# Breakdown limit of C–V profiling depth

**Result.** Let a one-sided junction break down when its peak field reaches $E_c$. Reverse bias can then uncover at most the dopant sheet density

$$n_{\max}=\frac{\varepsilon E_c}{q},$$

and uniform material of density $N$ can be profiled no deeper than

$$W_{\max}=\frac{\varepsilon E_c}{qN}.$$

## Conventions and model

- Planar Schottky diode on n-type material. Metal at $x=0$, semiconductor at $x>0$.
- $N(x)>0$: net donor density, fully ionised.
- $W$: depth of the depletion edge. No free carriers for $0<x<W$; neutral and field-free for $x>W$.
- $F(x)\ge 0$: magnitude of the electric field, which points towards the metal.
- $\psi=V_{bi}+V_R$: total band bending, with built-in potential $V_{bi}$ and reverse bias $V_R\ge 0$.
- $Q$ and $C=dQ/d\psi$: charge and differential capacitance per unit area. $\varepsilon=\varepsilon_r\varepsilon_0$; $q>0$ is the elementary charge.
- Breakdown criterion: the largest field in the diode equals $E_c$, a fixed number.
- The layer is thicker than the depth to be reached.

A one-sided p⁺n junction obeys the same equations when the countercharge on its p⁺ side is placed in the plane $x=0$.

Numbers below belong to a model silicon diode:

| Quantity | Value | Status |
|---|---|---|
| $N$ | 10¹⁵ cm⁻³ | given |
| $E_c$ | 3 × 10⁵ V/cm | given |
| $\varepsilon_r$ | 11.7 | compiled value, Ioffe Institute, 300 K |
| $V_{bi}$ | 0.6 V | assumed |

## Route 1: integrate the space charge over depth

Method: hold the bias fixed, and find the field from the donor charge left behind.

**Step 1. Field profile.** In the depletion region the charge density is $+qN(x)$. With $F$ counted positive towards the metal, Poisson's equation reads

$$\frac{dF}{dx}=-\frac{qN(x)}{\varepsilon},\qquad F(W)=0.$$

Integration from $x$ to $W$ gives

$$F(x)=\frac{q}{\varepsilon}\int_x^W N(x')\,dx'.$$

**Step 2. Place of the peak.** Since $N>0$, $F$ falls with $x$. Its maximum is at the metal:

$$F(0)=\frac{q}{\varepsilon}\int_0^W N(x)\,dx=\frac{q\,n(W)}{\varepsilon},$$

where $n(W)$ is the sheet density uncovered down to $W$.

**Step 3. Breakdown.** The condition $F(0)\le E_c$ becomes

$$n(W)\le\frac{\varepsilon E_c}{q}=n_{\max}.$$

The shape of $N(x)$ has dropped out. Because $n(W)$ rises strictly with $W$, the deepest edge position is the one root of $n(W)=n_{\max}$.

**Step 4. Uniform material.** Here $n(W)=NW$, hence

$$W_{\max}=\frac{\varepsilon E_c}{qN}.$$

**Step 5. Voltage at the limit.** The field is a triangle of height $E_c$ and base $W_{\max}$. Its area is the band bending:

$$\psi_{\max}=\int_0^{W_{\max}}F\,dx=\frac{E_cW_{\max}}{2}=\frac{\varepsilon E_c^2}{2qN}.$$

**Numbers.**

- $n_{\max}$ = 1.94 × 10¹² cm⁻².
- $W_{\max}$ = 19.4 µm.
- $\psi_{\max}$ = 291.0 V, so $V_R$ = 290.4 V at the limit.

**Design form.** To reach a depth $d$ in uniform material, $N\le\varepsilon E_c/(qd)$. For a given target of 5 µm the density may be at most 3.88 × 10¹⁵ cm⁻³.

**Layered material.** Put a layer of density $N_1$ and thickness $t$ on material of density $N$. If $N_1t<n_{\max}$, the edge passes the layer before breakdown, and

$$N_1t+N(W-t)=n_{\max}\quad\Rightarrow\quad W=W_{\max}-t\left(\frac{N_1}{N}-1\right).$$

A surface layer with $N_1>N$ therefore shortens the reach. For an assumed layer with $N_1$ = 10¹⁶ cm⁻³ and $t$ = 1 µm, the limit moves from 19.4 µm to 10.4 µm.

## Route 2: integrate the capacitance over bias

Method: follow the electrons that leave through the circuit, and add up the field increments from flat band to breakdown. The static field profile is not needed.

**Step 1. One increment.** Raise the band bending by $d\psi$. The edge moves from $W$ to $W+dW$, and electrons of charge magnitude

$$dQ=qN(W)\,dW$$

leave the strip and pass through the circuit to the metal. Charge has changed in two places: $+dQ$ at the edge and $-dQ$ on the metal. Between them the charge is unchanged, so the field increment $dF$ is the same at every depth. To first order,

$$d\psi=W\,dF.$$

**Step 2. Capacitance.** The two sheets $\pm dQ$ form a parallel-plate capacitor, for which $dQ=\varepsilon\,dF$. Thus

$$C=\frac{dQ}{d\psi}=\frac{\varepsilon}{W}.$$

**Step 3. What the profiler reads.** From $W=\varepsilon/C$ follows $dW=-\varepsilon\,dC/C^2$. Insert this in $C\,d\psi=qN\,dW$:

$$N(W)=-\frac{C^3}{q\varepsilon\,(dC/d\psi)}.$$

At constant $V_{bi}$, $d\psi=dV_R$, so the derivative is taken with respect to the applied reverse bias.

**Step 4. Add the increments.** At flat band $\psi=0$, $W=0$ and $F=0$. The field at the metal has received every increment since then:

$$F(0)=\int_0^{\psi}\frac{d\psi'}{W(\psi')}=\frac{1}{\varepsilon}\int_0^{\psi}C(\psi')\,d\psi'.$$

The peak field is the area under the capacitance curve divided by $\varepsilon$. It is the peak because a plane at depth $x>0$ receives no increments until the edge has passed it.

**Step 5. Breakdown.** Replace $C\,d\psi'$ by $qN\,dW'$:

$$F(0)=\frac{q}{\varepsilon}\int_0^W N(W')\,dW'\le E_c
\quad\Rightarrow\quad
\int_0^W N(W')\,dW'\le\frac{\varepsilon E_c}{q}.$$

The integral is the sheet density that the profiler has read, completed by the part between flat band and zero bias.

**Step 6. Uniform material, from the C–V curve.** With constant $N$, Steps 1 and 2 give $qN\,W\,dW=\varepsilon\,d\psi$. Integrate from flat band:

$$W=\sqrt{\frac{2\varepsilon\psi}{qN}},\qquad \frac{1}{C^2}=\frac{2\psi}{q\varepsilon N}.$$

The area rule of Step 4 then gives

$$F(0)=\int_0^\psi\sqrt{\frac{qN}{2\varepsilon\psi'}}\,d\psi'=\sqrt{\frac{2qN\psi}{\varepsilon}}.$$

Setting $F(0)=E_c$ yields $\psi_{\max}=\varepsilon E_c^2/(2qN)$. The depth at this band bending is

$$W_{\max}=\sqrt{\frac{2\varepsilon}{qN}\cdot\frac{\varepsilon E_c^2}{2qN}}=\frac{\varepsilon E_c}{qN}.$$

The smallest capacitance before breakdown is

$$C_{\min}=\frac{\varepsilon}{W_{\max}}=\frac{qN}{E_c}.$$

The permittivity cancels in $C_{\min}$.

**Numbers along the curve.**

| $\psi/\psi_{\max}$ | $\psi$ (V) | $W$ (µm) | $C$ (F/cm²) | $F(0)$ (V/cm) |
|---|---|---|---|---|
| 1/4 | 72.7 | 9.70 | 1.07 × 10⁻⁹ | 1.50 × 10⁵ |
| 9/16 | 164 | 14.5 | 7.12 × 10⁻¹⁰ | 2.25 × 10⁵ |
| 1 | 291 | 19.4 | 5.34 × 10⁻¹⁰ | 3 × 10⁵ |

Since $W\propto\sqrt\psi$, the first half of the depth takes one quarter of the final band bending.

**The reverse-bias window.** A scan that starts at $V_R=0$ starts at $\psi=V_{bi}$, with

$$W_0=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad F_0=\sqrt{\frac{2qNV_{bi}}{\varepsilon}}.$$

The model diode is profiled from 0.881 µm to 19.4 µm. The recorded area under $C(V_R)$ gives $F(0)-F_0$, so $F_0$ = 1.36 × 10⁴ V/cm must be added before comparison with $E_c$.

The window between the zero-bias depth $W_0$ and the breakdown limit $W_{\max}$ narrows as the doping rises, because $W_{\max}$ falls as $1/N$ and $W_0$ only as $1/\sqrt N$. Both depths are plotted against the density $N$ of uniform material, with $E_c$ = 3 × 10⁵ V/cm, $V_{bi}$ = 0.6 V and $\varepsilon_r$ = 11.7 held fixed.

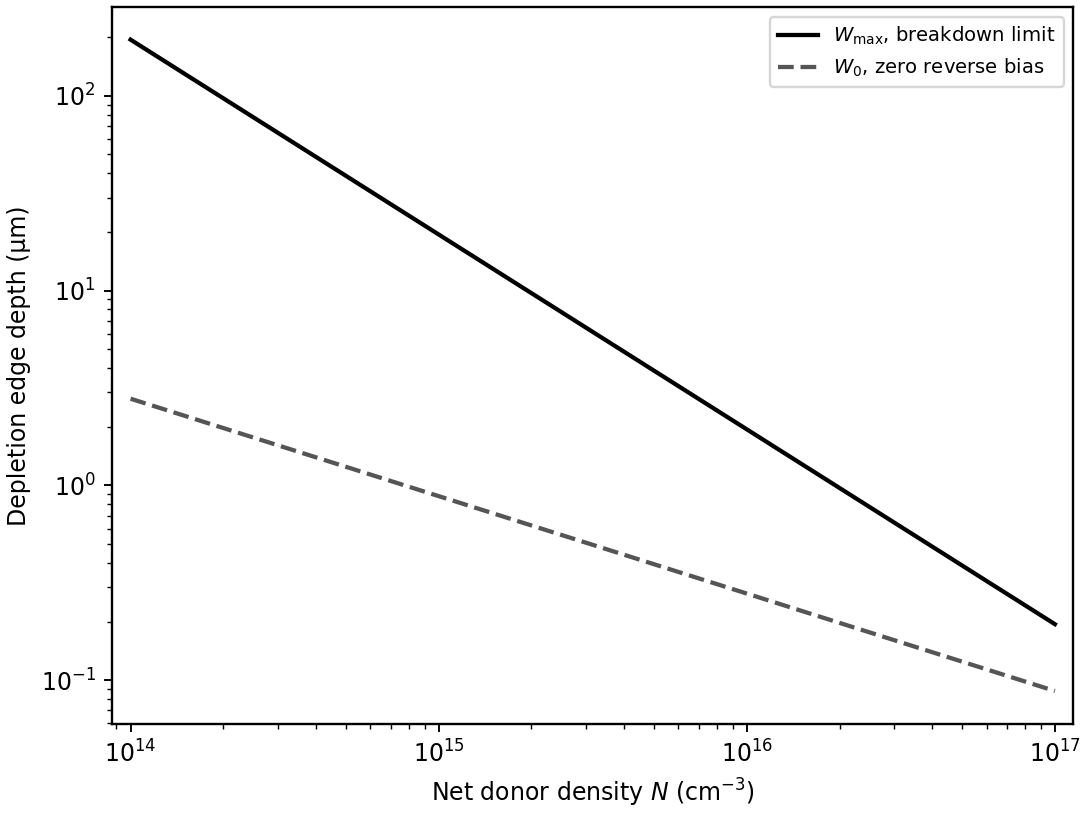

## What each route assumes

**Both routes**

- Planar geometry: no field crowding at the rim of the contact.
- A sharp depletion edge, full ionisation and a field-independent permittivity.
- Breakdown set by the peak field alone. If $E_c$ depends on doping, the value for the profile in hand enters the same formulas; $n_{\max}$ then varies with doping too.
- A sufficiently thick layer. A uniform layer of thickness $d<W_{\max}$ is fully depleted at the peak field $qNd/\varepsilon<E_c$, and its thickness sets the depth limit.

**Route 1**

- The charge density is known at every depth at the final bias: $+qN(x)$ inside the edge, zero outside.
- The field vanishes at the edge. This is the boundary condition that fixes $F(0)$.
- Nothing is assumed about a capacitance measurement or about how the final bias was reached.

**Route 2**

- The charge response to each bias step sits at the depletion edge and on the metal. No trap or interface state changes its charge in between.
- The bias changes slowly enough for the edge to follow it.
- The sum starts at flat band with zero field. A scan that starts later needs the missing part $F_0$.
- The total charge density need not be known: $C(\psi)$ and $\varepsilon$ give the peak field.

**Why they agree.** Route 1 counts the positive charge that stays on the donors. Route 2 counts the electrons that have gone through the circuit. The material was neutral at flat band, so the two charges are equal in magnitude, and both reach $\varepsilon E_c$ per unit area at breakdown.